## Inferring a self-consistent Hamiltonian for LiH from orbital energies and charges

### The matrix equations

Take $M$ fixed, linearly independent basis functions $\chi_m$. Their overlap matrix $S_{mn}=\langle\chi_m|\chi_n\rangle$ is Hermitian and positive definite. The coefficients of $N$ doubly occupied orbitals form the columns of an $M\times N$ matrix $C$ with $C^\dagger SC=1$, and the density matrix is $P=2CC^\dagger$. The energy $E[P]$ is real and differentiable, and it defines a Hermitian matrix $H(P)$ through

$$\delta E=\mathrm{Tr}(H\,\delta P),\qquad H_{mn}=\frac{\partial E}{\partial P_{nm}}. \tag{1}$$

The constraint is a Hermitian matrix equation, so its Lagrange multipliers form a Hermitian matrix $\Lambda$. The variation of $L=E-2\,\mathrm{Tr}[\Lambda(C^\dagger SC-1)]$ is

$$\delta L=2\,\mathrm{Tr}[\delta C^\dagger(HC-SC\Lambda)]+\text{c.c.},$$

and it vanishes for arbitrary $\delta C$ when

$$H(P)\,C=SC\Lambda,\qquad \Lambda=C^\dagger HC. \tag{2}$$

Replacing $C$ by $CV$ with unitary $V$ preserves the constraint, $P$ and hence $H$, and turns $\Lambda$ into $V^\dagger\Lambda V$. We may therefore choose $V$ to make this a diagonal matrix $\varepsilon$ of orbital energies:

$$H(P)\,C=SC\varepsilon. \tag{3}$$

These are the Roothaan–Hall equations when $E$ is the Hartree–Fock energy, and the Kohn–Sham matrix equations when it is the Kohn–Sham energy.

Equation (2) gives $HPS=2SC\Lambda C^\dagger S$, which is Hermitian, so

$$HPS-SPH=0. \tag{4}$$

Conversely, multiplying (4) from the right by $C$ returns (2). For $P=2CC^\dagger$ with $C^\dagger SC=1$, self-consistency is thus equivalent to (4). This condition leaves open which orbitals are occupied; we take the lowest.

### The problem

Model a LiH molecule with a frozen Li 1s pair and two valence electrons in a minimal basis of two real, normalised functions: $\chi_1$ on lithium and $\chi_2$ on hydrogen. Their overlap is assumed to be $s=$ 0.5. With

$$X=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad Z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},$$

and with scalars understood as multiples of the unit matrix, $S=1+sX$. The model energy is

$$E[P]=\mathrm{Tr}[(aS+bZ-tX)P]+\tfrac12Uq^2-vq,\qquad q=-\tfrac12\mathrm{Tr}(ZP). \tag{5}$$

Since $\mathrm{Tr}(PS)=2$, $q$ equals $(PS)_{22}-1$, the excess Mulliken electron population on hydrogen. The parameter $a$ sets the energy zero, $2b$ is the bare difference of the diagonal elements, $t>0$ is the coupling and $U\ge0$ is the stiffness against charge transfer. An applied bias $v$ raises the lithium diagonal element by $v/2$ and lowers that of hydrogen by $v/2$.

The following results of two self-consistent calculations are made up for this exercise and rounded to the digits shown.

| Run | $v$ (eV) | occupied $\varepsilon_-$ (eV) | empty $\varepsilon_+$ (eV) | $q$ |
|---|---|---|---|---|
| 0 | 0 | -7.83 | 2.07 | 0.452 |
| 1 | 1.00 | -8.00 | 2.24 | 0.528 |

Find the model's $a$, $b$, $t$ and $U$ with their standard deviations, treating $s$ and $v$ as free of error. Reserve the orbital energies of run 1 for a check.

### Solving the model

Equation (1) applied to (5) gives

$$H=aS+dZ-tX,\qquad d=b+\tfrac12(v-Uq).$$

Equation (3) is an ordinary eigenproblem for $S^{-1/2}HS^{-1/2}$, with eigenvectors $S^{1/2}C$. Put $r=\sqrt{1-s^2}$. Because $X$ commutes with $S$ and $ZSZ=r^2S^{-1}$, we have $S^{-1/2}XS^{-1/2}=(X-s)/r^2$ and $S^{-1/2}ZS^{-1/2}=Z/r$. Hence

$$S^{-1/2}HS^{-1/2}=\bar\varepsilon+\frac dr Z-\frac t{r^2}X=\bar\varepsilon+\frac G2(Z\cos\theta-X\sin\theta),$$

where $\bar\varepsilon=a+st/r^2$, and the second form defines $G>0$ and $0<\theta<\pi$. The last bracket is traceless and squares to one, so $\varepsilon_\pm=\bar\varepsilon\pm G/2$.

Filling the lower level gives $S^{1/2}PS^{1/2}=1-Z\cos\theta+X\sin\theta$, and therefore $q=\cos\theta/r$. With $w=\sin\theta=\sqrt{1-r^2q^2}$,

$$d=\tfrac12r^2Gq,\qquad t=\tfrac12r^2Gw,\qquad P=\frac{1-sw+(w-s)X}{r^2}-qZ. \tag{6}$$

For any trial $q$ with $|q|<1/r$, this $P$ describes one normalised, doubly occupied orbital, and

$$HPS-SPH=2(dw-tq)\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

Condition (4) thus reads $d/t=f(q)$ with $f=q/w$: the charge fixes the ratio $d/t$, while the orbital energies are needed for the scale and zero of energy. Inserting $d$ gives

$$2t\,f(q)+Uq=2b+v. \tag{7}$$

The left side has the positive slope

$$k=U+2t/w^3$$

and takes all real values, so (7) has one solution for each bias, and $dq/dv=1/k$.

### Inversion

Subscripts 0 and 1 label the runs. Run 0 has $\bar\varepsilon_0=$ -2.88 eV and $G_0=$ 9.90 eV, and (6) gives

$$t=\tfrac12r^2G_0w_0,\qquad a=\bar\varepsilon_0-\frac{st}{r^2},\qquad d_0=\tfrac12r^2G_0q_0. \tag{8}$$

Reversing the sign of $t$ at fixed $\bar\varepsilon$ changes neither $\varepsilon_\pm$ nor $q$, so the premise $t>0$ selects one of two parameter sets that fit the data.

Run 0 contains $b$ and $U$ in the single combination $d_0=b-Uq_0/2$. To separate them, subtract (7) for run 0 from (7) for run 1. With $\Delta=q_1-q_0$,

$$U=\frac{v_1-2t(f_1-f_0)}{\Delta},\qquad b=d_0+\tfrac12Uq_0. \tag{9}$$

The data give $f_0=$ 0.4912, $f_1=$ 0.5937 and $d_0=$ 1.678 eV. The inferred parameters are $t=$ 3.416 eV, $a=$ -5.158 eV, $U=$ 3.94 eV and $b=$ 2.57 eV.

### Propagation of the errors

Take the rounding errors as independent and uniform over one unit of the last digit. The standard deviation is that unit divided by $\sqrt{12}$: $\sigma_\varepsilon=$ 2.9 meV and $\sigma_q=$ 2.9 × 10⁻⁴. The errors of $\bar\varepsilon_0$ and $G_0$ are then uncorrelated, with variances $\sigma_\varepsilon^2/2$ and $2\sigma_\varepsilon^2$.

To first order in the data errors, (8) and (9) give

$$\delta t=t\left(\frac{\delta G_0}{G_0}-\frac{r^2q_0}{w_0^2}\,\delta q_0\right),\qquad \delta a=\delta\bar\varepsilon_0-\frac{s}{r^2}\,\delta t,$$

$$\delta U=\frac{k_0\,\delta q_0-k_1\,\delta q_1-2(f_1-f_0)\,\delta t}{\Delta}, \tag{10}$$

$$\delta b=\tfrac12r^2q_0\,\delta G_0+\tfrac12(r^2G_0+U)\,\delta q_0+\tfrac12q_0\,\delta U.$$

Here $k_0=$ 12.7 eV and $k_1=$ 13.7 eV. Substituting $\delta t$ and $\delta U$ yields the derivatives $J_{ij}=\partial p_i/\partial y_j$ of the parameters $p_i$ with respect to the data $y=(\bar\varepsilon_0,G_0,q_0,q_1)$. The covariance of two parameters is $\sum_jJ_{ij}J_{lj}\sigma_j^2$, where $\sigma_j^2$ is the variance of $y_j$.

| $p$ | $\partial p/\partial\bar\varepsilon_0$ | $\partial p/\partial G_0$ | $\partial p/\partial q_0$ (eV) | $\partial p/\partial q_1$ (eV) | $\sigma_p$ (meV) |
|---|---|---|---|---|---|
| $t$ | 0 | 0.345 | −1.37 | 0 | 1.5 |
| $a$ | 1 | −0.230 | 0.912 | 0 | 2.3 |
| $U$ | 0 | −0.931 | 171 | −180 | 72 |
| $b$ | 0 | −0.0409 | 44.3 | −40.6 | 17 |

The uncertainty of $U$ is more than ten times that of $t$, because (10) divides the charge errors by $\Delta=$ 0.076. The two charges supply 99.7 % of its variance. The error of $U$ passes into $b$, and their correlation coefficient is 0.997. The combination $b-Uq_0/2=d_0$ does not involve run 1. With the error of $q_0$ included, (8) gives $\delta d_0=\tfrac12r^2(q_0\,\delta G_0+G_0\,\delta q_0)$, so $d_0$ has a standard deviation of 1.3 meV.

As $v_1\to0$, $\Delta\simeq v_1/k_0$ and $k_1\to k_0$, while $(f_1-f_0)/\Delta$ stays finite. The leading term of the first-order error is then

$$\sigma_U\simeq\frac{\sqrt2\,k_0^2\,\sigma_q}{v_1}.$$

For a bias of 0.10 eV this term is 0.66 eV. To keep $\sigma_U$ fixed as the bias is reduced, $\sigma_q$ must fall in proportion to it.

The first-order error of $U$ merges with its $1/v_1$ term at small bias and falls more slowly at large bias, where the slope $k_1$ grows and the charge responds less. The full curve follows from (10) with $q_1$ solved from (7) at each bias, holding the inferred parameters, $\sigma_\varepsilon$ and $\sigma_q$ fixed. At the bias used, 1.00 eV, it gives 72 meV against 66 meV from the leading term.

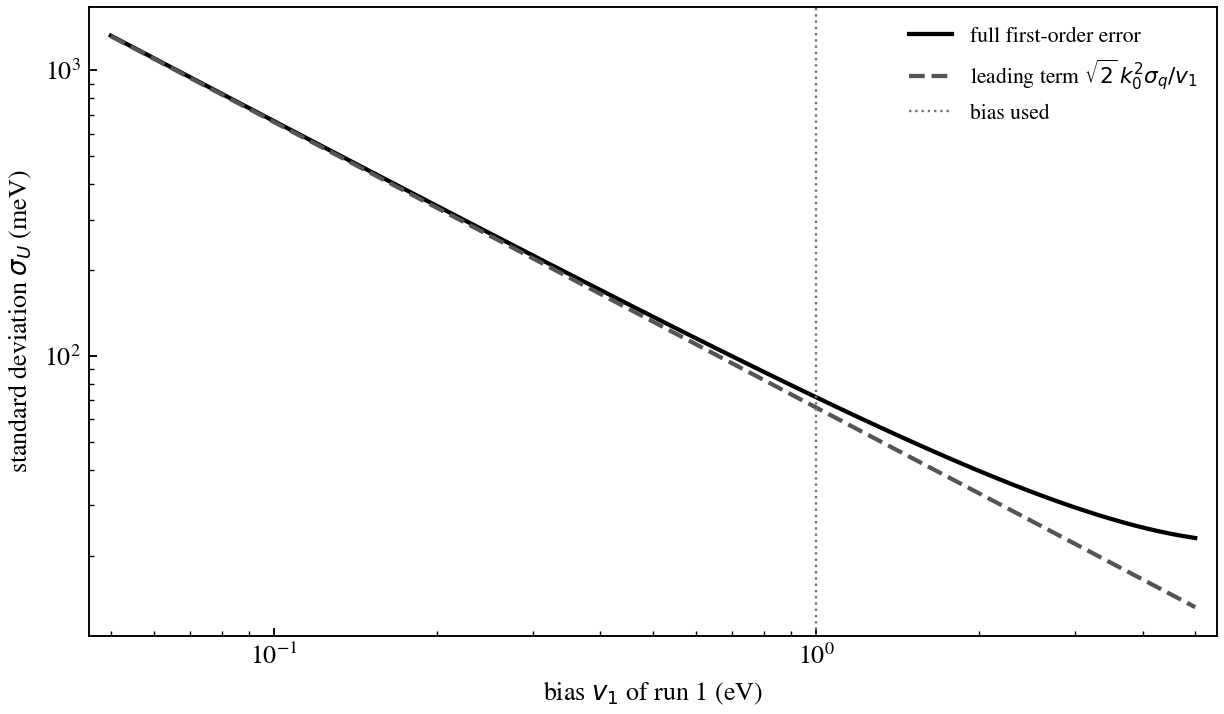

### Check against the reserved data

In model (5), $a$ and $t$ are independent of the bias. The mean orbital energy must therefore be the same in both runs, and run 1 indeed gives $\bar\varepsilon_1=$ -2.88 eV. By (6), $Gw$ must also be the same, which predicts $\hat G_1=G_0w_0/w_1=$ 10.244 eV against the tabulated $G_1=$ 10.24 eV. To first order, the residual $\rho=G_1-\hat G_1$ has the variance

$$\sigma_\rho^2=2\sigma_\varepsilon^2\left(1+\frac{w_0^2}{w_1^2}\right)+r^4\hat G_1^2\left(\frac{q_0^2}{w_0^4}+\frac{q_1^2}{w_1^4}\right)\sigma_q^2.$$

The result is $\rho=$ −3.6 meV with $\sigma_\rho=$ 6.2 meV, so the reserved data agree with the model within one standard deviation. Neither prediction contains $U$ or $b$: the check tests the constancy of $a$ and $t$ and leaves the separation of $b$ from $U$ resting on (9).